QUESTION

Why are some g factors of a rare-earth ion at a cubic site fixed by symmetry?

I am looking at a Yb³⁺ dopant on the group-III site of a zinc-blende semiconductor, and at the same ion on the cation site of rock-salt CaO. In both cases I treat the site as cubic and keep one multiplet, J = 7/2. The crystal field splits it into two doublets, Γ6 and Γ7, and a quartet Γ8. I do not know the crystal-field parameters, and I expect them to differ between the two hosts. Yet I am told that |g| = 8/3 for Γ6 in either host.

How does one prove this, and what are the corresponding numbers for J = 15/2? I would like a derivation that does not start from tabulated wavefunctions.

ANSWER

The reason is that Γ6 and Γ7 each occur once in J = 7/2, and once in J = 15/2. An irreducible representation that occurs once has its states fixed by symmetry, whatever the crystal-field parameters are. The g factors then follow from the character of the multiplet and its derivative with respect to the rotation angle:

  J = 7/2:  |g(Γ6)| = (7/3) gJ,  |g(Γ7)| = 3 gJ
  J = 15/2:  |g(Γ6)| = 5 gJ,  |g(Γ7)| = (17/3) gJ

Here gJ is the Landé factor of the multiplet.

1. Premises and conventions

(a) The ion is described by a single multiplet of half-integer J with definite parity. Mixing with other multiplets is left out. I write N = 2J + 1 for its dimension.

(b) The site symmetry is O, T_d or O_h, and the crystal-field operator H commutes with all site operations.

(c) The magnetic field B enters through H_Z = gJ μB B·J, with μB > 0 and J measured in units of ħ. It is treated to first order.

(d) The doublet in question is not accidentally degenerate with another level.

Each site operation is a rotation, or a rotation times the inversion. The inversion acts on a multiplet of definite parity as +1 or −1, which is a plain number. So H also commutes with the rotation part of each operation. For all three site groups these rotation parts form the group O of 24 rotations. The labels Γ6, Γ7 and Γ8 below refer to the rotation parts, for T_d as well as for O_h.

A rotation g by the angle ω about the unit vector n, with 0 ≤ ω ≤ π, is represented by

  D(g) = exp(−iω n·J).

For half-integer J a turn by 2π gives −1. The group that is represented is therefore the double group, with 48 elements. Each rotation appears twice, with opposite signs of D. Every sum below contains a product of two such sign-changing factors, so both copies contribute equally. A sum over 48 elements divided by 48 is thus a sum over 24 rotations divided by 24.

The classes of rotations are:

  E: 1 element, ω = 0
  C3: 8 elements, ω = 2π/3, about the body diagonals
  C2: 3 elements, ω = π, about the cube axes
  C4: 6 elements, ω = π/2, about the cube axes
  C2′: 6 elements, ω = π, about the face diagonals

2. The three double-valued representations

Γ6 is spin ½ restricted to these rotations. With the Pauli matrices σ,

  U(g) = cos(ω/2) − i n·σ sin(ω/2),  χ6 = 2 cos(ω/2).

The sum of |χ6|² over the rotations is 4 + 8·1 + 6·2 = 24, so Γ6 is irreducible.

Γ7 is ε(g)U(g), where ε is a sign. The rotations permute the four body diagonals of the cube, and ε is the parity of that permutation. C3 is a three-cycle and C2 a double swap, so ε = +1 for E, C3 and C2. C4 is a four-cycle and C2′ a single swap, so ε = −1 for these two. Since ε² = 1, Γ7 is irreducible too. It differs from Γ6 because its character on C4 is −√2 instead of √2.

Γ8 is spin 3/2 restricted to the rotations. Its character is 4 on E, −1 on C3 and 0 on the other classes. The sum of squares is 16 + 8 = 24, so it is irreducible.

The squared dimensions add up to 4 + 4 + 16 = 24. That is the total available to the double-valued representations, so the list is complete.

3. How often does each one occur?

The character of the multiplet is the geometric sum of exp(−iωm) over m = −J, …, J:

  χ_J(ω) = sin(Nω/2) / sin(ω/2).

For N = 8 and N = 16 it vanishes at ω = π/2 and at ω = π. On C3 it equals +1 for N = 8 and −1 for N = 16. Call this value c. Then E and C3 contribute to the character products, and the multiplicities are

  n(Γ6) = n(Γ7) = (2N + 8c)/24
  n(Γ8) = (4N − 8c)/24.

The results are:

  J = 7/2:  Γ6 + Γ7 + Γ8
  J = 15/2:  Γ6 + Γ7 + 3Γ8

Both doublets occur once in both multiplets.

4. Why the states do not depend on the crystal field

Let Γ be Γ6 or Γ7. The projector onto its subspace is

  P = (2/24) Σ_g χ_Γ(g)* D(g).

It contains rotation matrices and characters, and no crystal-field parameter. H commutes with every D(g), hence with P, so H maps the subspace into itself.

Because Γ occurs once, this two-dimensional subspace is irreducible. Schur's lemma then says that H acts on it as a number E_Γ times the identity. Every vector in the subspace is an eigenvector of H, for every cubic crystal field. The parameters can move the energy E_Γ, but they cannot turn the subspace.

The argument uses the single occurrence. For the three copies of Γ8 in J = 15/2, Schur's lemma leaves a Hermitian 3×3 matrix that couples the copies. Its eigenvectors can change with the parameters.

5. Why one number describes the Zeeman splitting

Choose a basis |+⟩, |−⟩ of the doublet in which D(g) has the matrix ε(g)U(g), with ε = 1 for Γ6. Let M_a be the 2×2 matrix of J_a in this basis, with a = x, y, z.

The operator J is a vector, so D(g)†J_a D(g) = Σ_b R_ab J_b, where R is the ordinary 3×3 rotation matrix. Inside the doublet the two factors ε cancel:

  U†M_a U = Σ_b R_ab M_b.

Take the trace. The three numbers Tr M_a form a vector that all 24 rotations leave unchanged. The half-turn about z reverses its x and y components, and the half-turn about x reverses its z component. All three are therefore zero, and M_a has no part proportional to the identity:

  M_a = ½ Σ_b γ_ab σ_b.

The Pauli matrices obey the same vector law as J. Inserting this form gives γR = Rγ for every rotation of the group. Commuting with the half-turns about x and z removes the off-diagonal elements of γ. Commuting with the threefold rotation, which permutes the axes, makes the diagonal elements equal. So γ_ab = γ δ_ab, and inside the doublet

  J → γ S̃,  S̃ = σ/2.

The Zeeman operator becomes gJ γ μB B·S̃. Its two levels are separated by gJ |γ| μB B for every direction of B. Therefore

  |g| = gJ |γ|.

What remains is to find γ.

6. γ from the character

The matrix-element projector of group theory picks out the first partner of a representation. For a representation that occurs once it is

  |+⟩⟨+| = (2/24) Σ_g [ε(g) U₊₊(g)]* D(g),

with U₊₊ = cos(ω/2) − i n_z sin(ω/2). Multiply by J_z and take the trace over the whole multiplet. On the left stands ⟨+|J_z|+⟩ = γ/2, so

  γ/2 = (1/12) Σ_g ε(g) [cos(ω/2) + i n_z sin(ω/2)] Tr[J_z D(g)].

The trace on the right can be found without the matrices. Define the vector t = Tr[J D(g)]. A rotation about the same axis n commutes with D(g), so it leaves t unchanged, and t must point along n. Its length follows by using the eigenstates of n·J:

  n·t = Σ_m m exp(−iωm) = i dχ_J/dω.

Hence Tr[J_z D(g)] = i n_z χ_J′(ω), where the prime is the derivative with respect to ω. The identity contributes zero, because Tr J_z = 0. Inserting this gives two sums.

First sum: the terms with i n_z cos(ω/2) χ_J′. For ω < π, the rotation g and its inverse have the same ω and opposite n, so they cancel. For ω = π the cosine is zero. This sum vanishes.

Second sum: the terms with −n_z² sin(ω/2) χ_J′. Within each class, ω and ε are constant, and n_z² averages to 1/3. For the cube axes one axis in three has n_z² = 1. For the body diagonals every axis has n_z² = 1/3. For the face diagonals four axes in six have n_z² = 1/2, and the other two have zero.

The result is

  γ = −(1/18) Σ_g ε(g) f(ω),  f(ω) = sin(ω/2) χ_J′(ω).

Differentiating the character from section 3 gives

  f(ω) = (N/2) cos(Nω/2) − ½ cot(ω/2) sin(Nω/2).

As a test of sign and prefactor, take J = ½ itself. Then χ_J = 2 cos(ω/2) and f = −sin²(ω/2). The classes C4, C2, C3 and C2′ contribute 3 + 3 + 6 + 6 = 18 to the sum of −f, so γ = 1, as it must be for a true spin ½.

7. Evaluation for J = 7/2 and J = 15/2

For N = 8 and N = 16 the sine in f vanishes at ω = π/2 and at ω = π, and the cosine equals 1 at both angles. So

  f(π/2) = f(π) = N/2.

At ω = 2π/3 we have cot(π/3) = 1/√3, and therefore

  N = 8:  f(2π/3) = −2 − 1/4 = −9/4
  N = 16:  f(2π/3) = −4 + 1/4 = −15/4.

Now add the classes with their signs. For Γ6 all signs are positive, and the classes C4, C2 and C2′ hold 6 + 3 + 6 = 15 elements. For Γ7 the same classes enter with −6 + 3 − 6 = −9. Thus

  γ(Γ6) = −[15·N/2 + 8 f(2π/3)]/18
  γ(Γ7) = [9·N/2 − 8 f(2π/3)]/18.

With the numbers inserted:

  J = 7/2:
    γ(Γ6) = −(15·4 − 18)/18 = −7/3
    γ(Γ7) = (9·4 + 18)/18 = 3

  J = 15/2:
    γ(Γ6) = −(15·8 − 30)/18 = −5
    γ(Γ7) = (9·8 + 30)/18 = 17/3

Multiplying |γ| by gJ gives the four results stated at the top.

The minus sign for Γ6 has a definite meaning in this basis. The state |+⟩, which rotates like spin up, has a negative mean value of J_z. The size of the splitting does not depend on that sign.

8. The wavefunctions for J = 7/2 as a by-product

The quarter-turn about z multiplies |m⟩ by exp(−iπm/2). For Γ6 it must multiply |+⟩ by exp(−iπ/4), which admits m = 1/2 and m = −7/2. Let p be the weight of m = −7/2. Since ⟨J_z⟩ = γ/2 = −7/6,

  (1 − p)/2 − 7p/2 = −7/6,  so p = 5/12.

The weights are 7/12 on m = 1/2 and 5/12 on m = −7/2.

For Γ7 the factor must be −exp(−iπ/4), which admits m = 5/2 and m = −3/2. Let q be the weight of m = 5/2. Since ⟨J_z⟩ = 3/2,

  5q/2 − 3(1 − q)/2 = 3/2,  so q = 3/4.

The weights are 3/4 on m = 5/2 and 1/4 on m = −3/2. No crystal-field parameter has entered.

9. A check by direct diagonalisation

The operator K4 = J_x⁴ + J_y⁴ + J_z⁴ is cubic, because the rotations of O permute the axes and change signs. Add a small term b J_z with b = 1/1000, diagonalise the full matrix and divide the splitting of each doublet by b. This yields |γ| without characters or projectors:

  J = 7/2:  Γ6 gives 2.3333, Γ7 gives 3.0000
  J = 15/2:  Γ6 gives 5.0000, Γ7 gives 5.6667

These agree with 7/3, 3, 5 and 17/3.

The Γ6 and Γ7 lines stay flat as the crystal field changes, while the splitting of the inner two levels of a Γ8 quartet does not keep its value. Plotted are splittings divided by b for J = 15/2, from diagonalising K4 + r K6 + b J_z with K6 = J_x⁶ + J_y⁶ + J_z⁶ and b held at the value above; the quartet is the middle one of the three in energy.

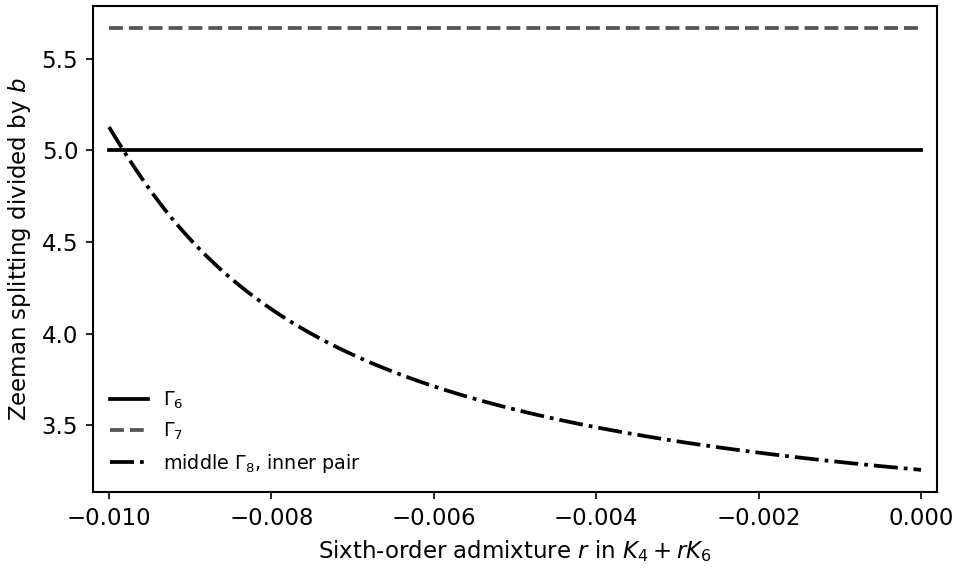

10. Numerical illustration: Yb³⁺ in two cubic hosts

Take Yb³⁺ as a 4f¹³ ion with L = 3, S = 1/2 and J = 7/2, and set the spin g factor to 2. The state with m = 7/2 has m_L = 3 and m_S = 1/2, so

  gJ · 7/2 = 3 + 2·½ = 4,  gJ = 8/7.

For Γ6 this gives |g| = (7/3)(8/7) = 8/3. For Γ7 it would be 3·(8/7) = 24/7.

To see the independence from the host, use the model crystal field

  H = u K4 + v K6,  K6 = J_x⁶ + J_y⁶ + J_z⁶,

with two sets of assumed parameters, both chosen so that Γ6 lies lowest.

Host A is a model zinc-blende semiconductor with the ion on an undistorted group-III site (T_d):
  u = −1 meV and v = 0.02 meV, both assumed
  Γ8 lies 24.3 meV above Γ6
  Γ7 lies 61.2 meV above Γ6

Host B is a model of CaO, whose rock-salt structure is taken from compiled data (Speziale 2006). The ion sits on an assumed undistorted cation site (O_h):
  u = −3 meV and v = 0.1 meV, both assumed
  Γ8 lies 49.5 meV above Γ6
  Γ7 lies 114 meV above Γ6

Let the microwave photon energy be 0.04 meV. It is less than a hundredth of the smallest gap in either model. The resonance condition |g| μB B = photon energy gives

  Γ6:  B = 0.2591 T
  Γ7, at the same photon energy:  B = 0.2016 T.

Finally, apply the Γ6 field along the tilted direction (3/5, 0, 4/5), diagonalise the complete 8×8 matrix H + H_Z, and divide the splitting of the lowest doublet by μB B:

  Host A:  |g| = 2.6667
  Host B:  |g| = 2.6667

The level schemes differ, while both models give |g| = 8/3 to the printed accuracy and hence the same resonance field, 0.2591 T.